# Why charged impurities scatter electrons unequally, and more so in the cold

Take a semiconductor with $10^{18}$ free electrons per cm³ and as many charged impurity atoms. A donor ion is positive and attracts electrons. An acceptor ion is negative and repels them. How much more does one kind hinder a current than the other? Three steps lead to an estimate.

**Step 1: which electrons count?** Each quantum state holds at most one electron. A field can therefore change the occupation only where filled states lie next to empty ones, around the edge of the filled energies. At absolute zero that edge would be sharp, at 52 meV for this density. Warmth blurs it over a few times $k_BT$, which is 6.6 meV at 77 K and 26 meV at 300 K. Faster electrons also carry more of the current, and there are more states at higher energy. Cooling should thus gather the important electrons near the edge, not bring them to rest.

**Step 2: how strongly does an ion deflect them?** A fast electron passes quickly and is turned only a little. For a bare charge, the effective target area falls roughly as $1/E^2$. The electron also meets ions at a rate proportional to its speed, $\sqrt E$, so the time $\tau$ between effective collisions should grow roughly as $E^{3/2}$.

Here, though, the other electrons screen each ion beyond about 5 nm. Deflection comes from distances between that limit and the finest detail the electron's wave can resolve. A faster electron has a shorter wave, so this range widens, and $\tau$ grows more slowly than $E^{3/2}$.

**Step 3: where does the sign of the charge enter?** If the ion barely disturbs the arriving wave, the scattered wave is proportional to the ion's charge. The scattering rate goes as its square, which has no sign. This is the Born approximation. The next correction allows for the disturbance: attraction draws the wave in to where the force is strong, and repulsion pushes it out. Here the donor then scatters more, and slow electrons should feel the difference most.

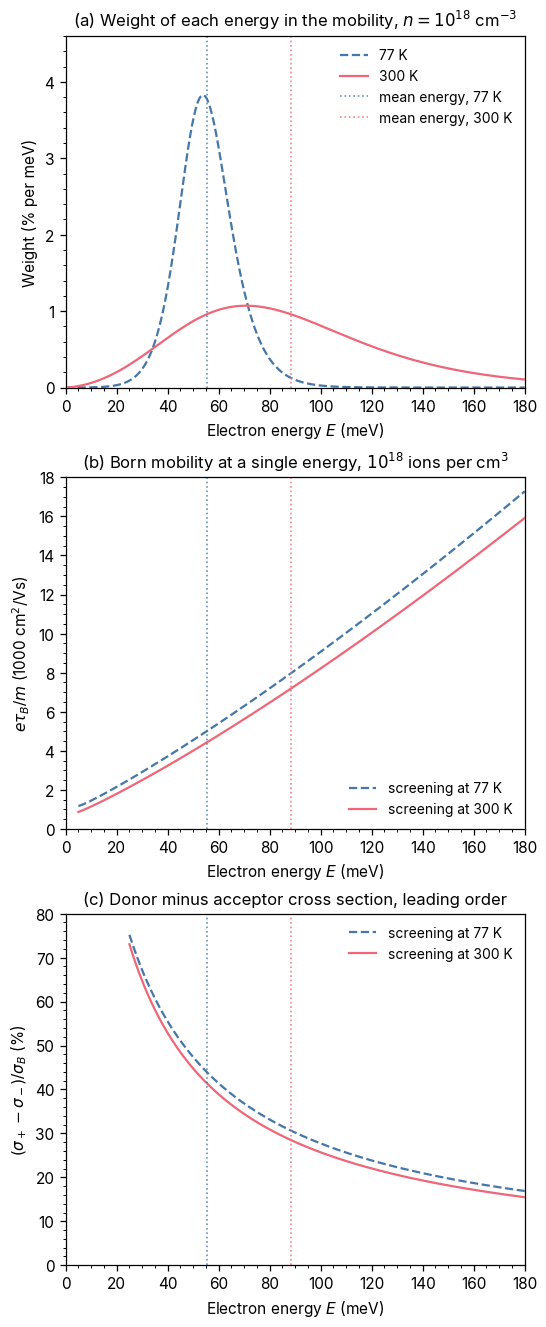

The model behind the curves has an electron mass of 0.07 free-electron masses and a relative permittivity of 13, roughly as in gallium arsenide. The ions act independently and are the only obstacles.

**Panel (a)** shows step 1. In a dilute gas, the typical energy would fall in proportion to temperature, by a factor of 3.9 between 300 K and 77 K. Compare the two dotted lines: their energies differ by a factor of only about 1.6. The dashed hump has become narrow, but it remains close to the edge of the filled states.

**Panel (b)** shows step 2. Its vertical axis is the mobility, the drift speed per unit field, that electrons of a single energy would have. Follow the solid curve from 60 to 120 meV. The $E^{3/2}$ rule would multiply its height by 2.8, but the height only about doubles. That is the widening range of distances at work. The dashed curve lies higher because screening is tighter at 77 K, so each ion reaches less far.

The near-straightness is useful. The average of a straight line over any spread of energies is its height at the mean energy. So the mobility of the whole electron gas at 300 K can be read where the solid curve meets the red dotted line. The full average is 7360 cm²/Vs, slightly above that crossing, as the gentle upward bend requires.

**Panel (c)** shows step 3. Here $\sigma_+$ and $\sigma_-$ are the target areas of a donor and an acceptor for removing forward momentum, and $\sigma_B$ is their common Born value. Both ions are given the same screening. Call the plotted difference $d$, written as a fraction. To this order the two areas lie equally far above and below the Born value:

$$\sigma_\pm\approx\sigma_B\left(1\pm\frac d2\right).$$

To compare the ions one for one, imagine the same electron gas with only donors in its way, then with only acceptors. The second case is a thought experiment, since acceptors alone would not supply the free electrons. Mobility is inversely proportional to target area, so

$$\frac{\mu_{\text{acceptors}}}{\mu_{\text{donors}}}\approx\frac{1+d/2}{1-d/2}.$$

This ratio is plotted nowhere. At 300 K, the solid curve meets the red dotted line at about $d=0.28$, which gives $1.14/0.86\approx1.33$. Solving for the wave in the full potential and averaging over all energies gives 1.30.

**Now estimate the ratio at 77 K.** Use the dashed curve and the blue dotted line, and put your reading into the same formula. The full calculation gives 1.52. Your result should come out a few per cent higher, since it uses one energy for all electrons and only the first correction.

The panel also shows why the ratio grows on cooling. Start at the 300 K crossing and slide left along the solid curve to the blue dotted line. Then step up to the dashed curve. The slide is the effect of slower electrons, the step that of tighter screening, and the slide is about five times as large.

A real crystal of this kind has donors to supply its electrons, and often some acceptors as well. There the ratio tells you roughly how much more each donor hinders the current than each acceptor. Lattice vibrations scatter electrons too, whatever the sign of the ions, so this difference matters less to the total mobility.